\section*{Comparing a disordered shell with a crystal by EXAFS cumulants}

EXAFS at the Ge K edge compares the first shell of amorphous Ge with that of crystalline Ge through a few moments of the distance distribution. This page derives the relation and then inverts a data set for a model pair, an amorphous film (label a) and a crystalline reference (label c).

\subsection*{From distances to amplitude and phase}

Let $\rho(r)\,dr$ be the mean number of shell neighbours between $r$ and $r+dr$. In the single-scattering, plane-wave description,
\begin{equation}
\chi(k)=\frac{S_0^2F(k)}{k}\int P(r)\sin[2kr+\phi(k)]\,dr,\qquad P(r)=\rho(r)\,\frac{e^{-2r/\lambda}}{r^2}.
\end{equation}
Here $k$ is the photoelectron wavenumber, $F$ the backscattering amplitude, $\phi$ the scattering phase, $S_0^2$ the amplitude reduction factor and $\lambda$ the mean free path, taken as independent of $k$. The cumulants $C_n$ of the effective distribution $P$ are defined by
\begin{equation}
\ln\int P(r)\,e^{2ikr}dr=\sum_{n\ge 0}\frac{(2ik)^n}{n!}\,C_n .
\end{equation}
Thus $C_0=\ln\int P\,dr$, $C_1$ is the mean of the normalised $P$, $C_2$ its variance and $C_3$ its third central moment. $P$ is taken narrow enough for the series to be cut after $C_4$. Even powers of $2ik$ are real and odd powers imaginary, so $\chi=(S_0^2F/k)\,A\sin\Phi$ with
\begin{align}
\ln A&=C_0-2k^2C_2+\tfrac23k^4C_4,\\
\Phi&=2kC_1-\tfrac43k^3C_3+\phi(k).
\end{align}

\subsection*{The log-ratio method}

Assume that both samples share $S_0^2$, $F$, $\phi$, $\lambda$ and the energy origin of $k$. Then $S_0^2$ and $F$ cancel in the amplitude ratio and $\phi$ cancels in the phase difference, while $\lambda$ remains in the effective cumulants through $P$. With $\Delta C_n=C_n^{a}-C_n^{c}$,
\begin{align}
L(k)&=\ln\frac{A_a}{A_c}=\Delta C_0-2k^2\Delta C_2+\tfrac23k^4\Delta C_4,\\
D(k)&=\Phi_a-\Phi_c=2k\,\Delta C_1-\tfrac43k^3\Delta C_3 .
\end{align}
The branch of $D$ is the continuous one that vanishes as $k\to0$. The method yields differences of cumulants; absolute values require those of the reference.

\subsection*{From the effective to the real mean distance}

The real distribution is $\rho=gP$ with $g(r)=r^2e^{2r/\lambda}$. Expanding $g$ about $C_1$ to first order gives
\begin{equation}
R=\frac{\int r\,gP\,dr}{\int gP\,dr}\simeq C_1+C_2\,\frac{g'(C_1)}{g(C_1)}
=C_1+\frac{2C_2}{C_1}\left(1+\frac{C_1}{\lambda}\right).
\end{equation}
Subtract the two samples and drop products of $C_2$ with $\Delta C_1$:
\begin{equation}
\Delta R\simeq\Delta C_1+w\,\Delta C_2,\qquad w=2\left(\frac1{C_1^{c}}+\frac1\lambda\right).
\end{equation}

\subsection*{Problem}

The readings below were made for this exercise and are rounded as data are. Each $L$ and each $D$ (in radians) has an independent error of zero mean and standard deviation $\sigma=$ 0.005.

\begin{center}
\begin{tabular}{ccc}
$k$ (\AA$^{-1}$) & $L$ & $D$ (rad)\\ \hline
4.0 & $-0.080$ & $0.048$\\
6.0 & $-0.166$ & $0.057$\\
8.0 & $-0.261$ & $0.072$\\
10.0 & $-0.391$ & $0.065$\\
12.0 & $-0.547$ & $0.055$\\
14.0 & $-0.699$ & $0.019$
\end{tabular}
\end{center}

For the reference, take an assumed $C_1^{c}=$ 2.45 \AA\ and an assumed $\lambda=$ 8 \AA. Find the cumulant differences, the change $\Delta R$ of the real mean distance, and their standard errors.

\subsection*{Solution: the fit and its errors}

Both data sets are linear in the unknowns. Write either one as $y=Mp+e$, where $e$ holds the errors. The rows of $M$ are $(1,\,-2k^2,\,\tfrac23k^4)$ for $L$ and $(2k,\,-\tfrac43k^3)$ for $D$. Minimising $|y-Mp|^2$ gives
\begin{equation}
\hat p=Gy,\qquad G=(M^{T}M)^{-1}M^{T}.
\end{equation}
Since $GM=1$, the estimate is off by $\hat p-p=Ge$. The errors are independent and have equal variance, so
\begin{equation}
\mathrm{Cov}(\hat p)=\sigma^2GG^{T}=\sigma^2(M^{T}M)^{-1}.
\end{equation}
For the phase this can be written out. With $S_n=\sum_i k_i^n$ and $Q=S_2S_6-S_4^2$,
\begin{equation}
\mathrm{Var}(\Delta C_1)=\frac{\sigma^2S_6}{4Q},\quad
\mathrm{Var}(\Delta C_3)=\frac{9\sigma^2S_2}{16Q},\quad
\mathrm{Cov}(\Delta C_1,\Delta C_3)=\frac{3\sigma^2S_4}{8Q}.
\end{equation}

The data give the following values, with lengths in picometres.

\begin{center}
\begin{tabular}{lcc}
Quantity & Estimate & Standard error\\ \hline
$\Delta C_0$ & $-0.018$ & 0.006\\
$\Delta C_1$ (pm) & 0.611 & 0.027\\
$\Delta C_2$ (pm$^2$) & 20.3 & 0.7\\
$\Delta C_3$ (pm$^3$) & 41.2 & 2.8\\
$\Delta C_4$ (pm$^4$) & 441 & 96
\end{tabular}
\end{center}

The squared residuals of both fits, divided by $\sigma^2$, add up to 6.16. Their expected sum is 7, from 12 readings less 5 fitted parameters. The estimate of $\Delta C_4$ lies more than three standard errors from zero, so these data call for the quartic term within the model.

The positive $\Delta C_2$ means that the effective distribution of the model film is broader than that of its reference. The positive $\Delta C_3$ means a larger third central moment. A $k$-independent error in the amplitude scale adds a constant to $L$; it shifts $\Delta C_0$ and leaves $\Delta C_2$ and $\Delta C_4$ unchanged.

\subsection*{Solution: the change in real distance}

The errors of $L$ and $D$ are independent, hence
\begin{equation}
\mathrm{Var}(\Delta R)=\mathrm{Var}(\Delta C_1)+w^2\,\mathrm{Var}(\Delta C_2).
\end{equation}
The result is $\Delta R=$ 0.827 pm with a standard error of 0.028 pm. The term $w\,\Delta C_2$ supplies 0.217 pm, more than five times that error. Reading $\Delta C_1$ as the change in bond length would therefore give a significantly smaller expansion.

The assumed $\lambda$ enters through $w$. An error $\delta\lambda$ changes the result by $-2\,\Delta C_2\,\delta\lambda/\lambda^2$ to first order. For $\delta\lambda=1$ \AA\ the magnitude is 0.006 pm, which is below the standard error.

\subsection*{What happens if the skewness is left out}

Suppose $D$ is fitted with $2k\,\Delta C_1$ alone. Least squares then returns
\begin{equation}
\Delta C_1'=\frac{\sum_i k_iD_i}{2S_2}=\Delta C_1-\frac{2S_4}{3S_2}\,\Delta C_3 ,
\end{equation}
where the second form uses the estimates of the two-parameter fit, whose residuals are orthogonal to the column $2k$. The value falls to 0.242 pm. Its formal standard error, $\sigma/(2\sqrt{S_2})=$ 0.011 pm, is smaller than that of the full fit, although the shift exceeds five standard errors of the full fit. A small formal error thus gives no protection against a missing cumulant.

The phase difference $D$ is plotted against $k$ for the readings, for the full fit with $\Delta C_1=$ 0.611 pm and $\Delta C_3=$ 41.2 pm$^3$, and for the fit with $\Delta C_1'=$ 0.242 pm alone. The full fit follows the rise and fall of the readings, whereas the straight line passes below them at small $k$ and well above the last one.

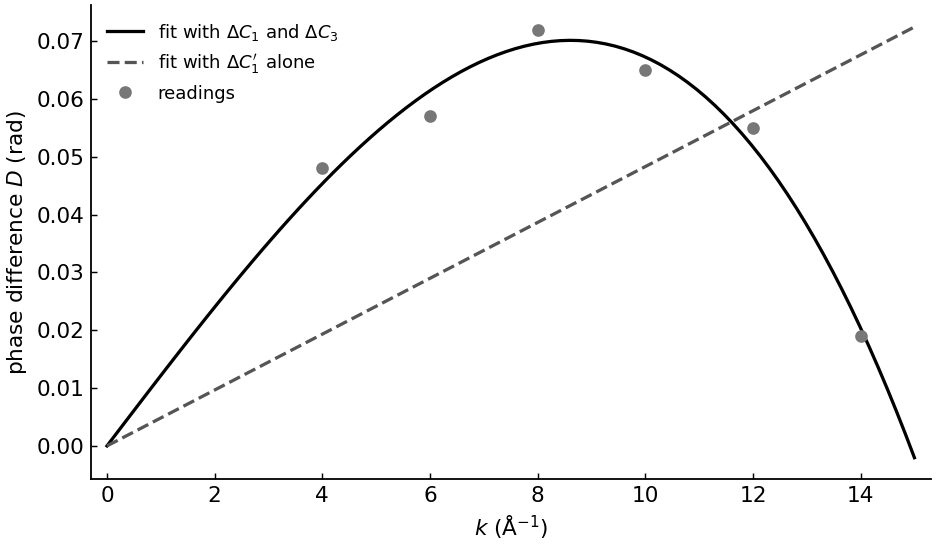

The full fit pays for removing this bias with a correlation between its two parameters,
\begin{equation}
\frac{\mathrm{Cov}(\Delta C_1,\Delta C_3)}{\sqrt{\mathrm{Var}(\Delta C_1)\,\mathrm{Var}(\Delta C_3)}}=\frac{S_4}{\sqrt{S_2S_6}},
\end{equation}
which is 0.922 here. An overestimate of $\Delta C_3$ thus tends to come with an overestimate of $\Delta C_1$, and the two should be quoted together with their covariance.